# Single-cell rectification from the heat of an array

## Exercise

A memory array has $n$ row wires and $n$ column wires, with a cell at every crossing. Writing one cell puts $V = 3$ V across it, and the wires also put voltages on the others. Two schemes are in use:

- **Half scheme:** the $2(n-1)$ cells that share a wire with the selected cell get $V/2$; the rest get zero.
- **Third scheme:** those $2(n-1)$ cells get $+V/3$; the other $(n-1)^2$ get $-V/3$.

A cell at voltage $v$ carrying current $I$ produces heat $vI$. Summed over the unselected cells, this gives $P_{1/2}$ and $P_{1/3}$. The curves below are calculated from three model current laws, with all unselected cells alike and wires without resistance.

Imagine two laboratories. One has only a calorimeter and whole arrays, so it knows panel (b). The other has only an ammeter and one cell, so it knows panel (a).

1. Using panel (b) alone, find the rectification $r = I(V/3)/|I(-V/3)|$ of the diode cell and of the sinh cell.
2. Test both results in panel (a).
3. Compare the sinh and diode cells. By what factor do their currents at $-V/3$ differ in panel (a)? By what factor do their crossings with the "equal heat" line differ in panel (b)? Account for the mismatch.

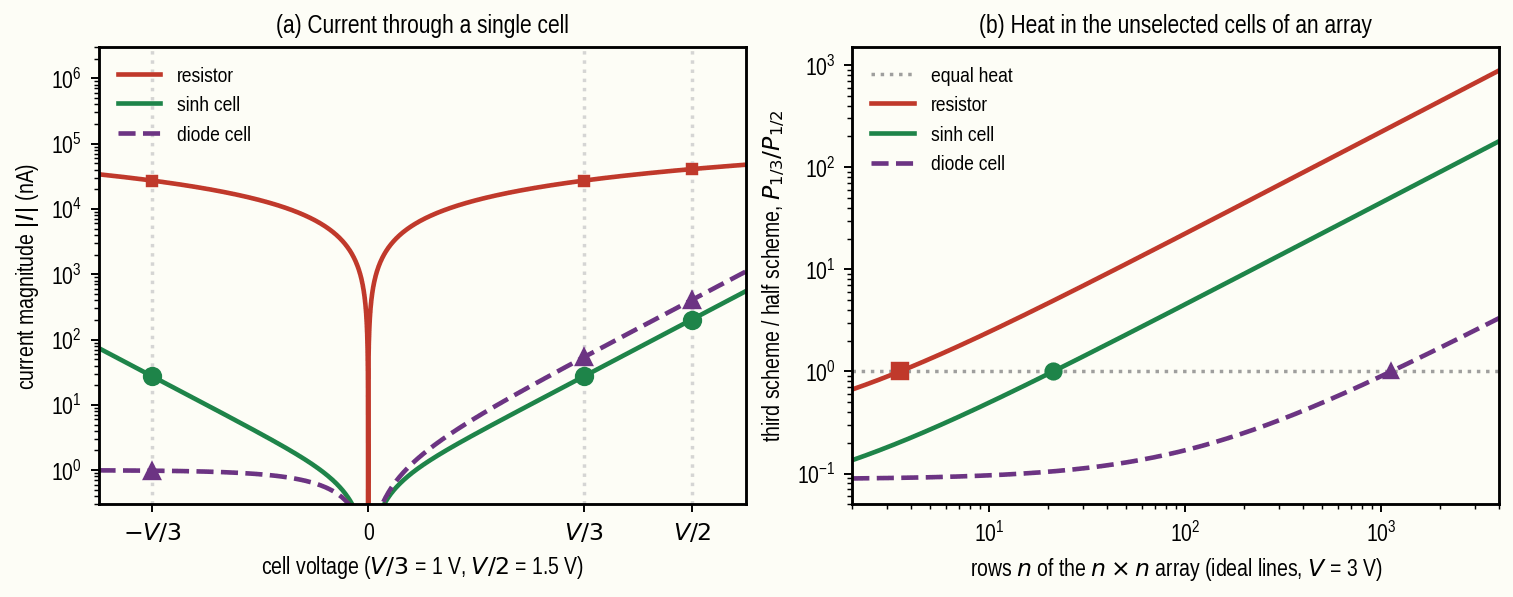

## Solution

**1. From heat to rectification.** Adding up the heat of the cells gives

$$P_{1/2}=(n-1)\,V\,I(V/2),$$

$$P_{1/3}=\frac V3\left[2(n-1)\,I(V/3)+(n-1)^2\,|I(-V/3)|\right].$$

The ratio is a straight line in $n-1$, although the logarithmic axes bend it:

$$\frac{P_{1/3}}{P_{1/2}}=F+(n-1)S,\qquad F=\frac{2I(V/3)}{3I(V/2)},\qquad S=\frac{|I(-V/3)|}{3I(V/2)}.$$

Hence $r=F/(2S)$. Two points fix the line: the left edge of the panel, $n=2$, and the crossing with the dotted line, where the ratio is 1.

*Diode cell.* The dashed curve starts at about 0.09 and crosses near $n=1100$:

$$S\approx\frac{1-0.09}{1100-2}\approx 8.3\times10^{-4},\qquad F\approx 0.09-S\approx 0.089,$$

so $r\approx 0.089/(2\times 8.3\times10^{-4})\approx 54$, or roughly 50 at the precision of the reading.

*Sinh cell.* The green curve starts at about 0.14 and crosses near $n=21$:

$$S\approx\frac{1-0.14}{21-2}\approx 0.045,\qquad F\approx 0.14-0.045=0.095,$$

so $r\approx 0.095/0.090\approx 1.1$. Within reading error, this cell does not rectify.

**2. The electrical test.** In panel (a), the left purple triangle sits at 1 nA. The triangle at $+V/3$ should therefore stand at a height, in nA, equal to the $r$ just found; follow it to the axis to check. For the sinh cell, the circles at $-V/3$ and $+V/3$ should be level, and they are.

The calorimeter has thus found a property of one cell without reversing any supply. The third scheme does the reversing: it biases some cells forwards and others backwards, and changing $n$ changes their proportions.

**3. The missing factor.** At $-V/3$ the green circle lies a little below 30 nA and the triangle at 1 nA, a factor of about 28. The crossings differ by about $1100/21\approx 52$, nearly twice as much.

The remainder is found at $V/2$. The slope $S$ contains the reverse current *divided by* the forward current at $V/2$, and there the triangle is about twice as high as the circle. Together these give $28\times2=56$, which agrees with the crossings within reading error. The diode cell gains its larger array size from two sources: it leaks less in reverse, and it heats the competing half scheme more.

The same division explains why panel (b) says nothing about absolute current. Multiply every current of a cell by a thousand, and its curve there stays where it is.

For a real array, the thermal route needs small $n$. With 1 ohm per wire segment, the diode array at $n=1024$ already produces more heat in the third scheme than in the half scheme, so its crossing would no longer give the cell's true rectification.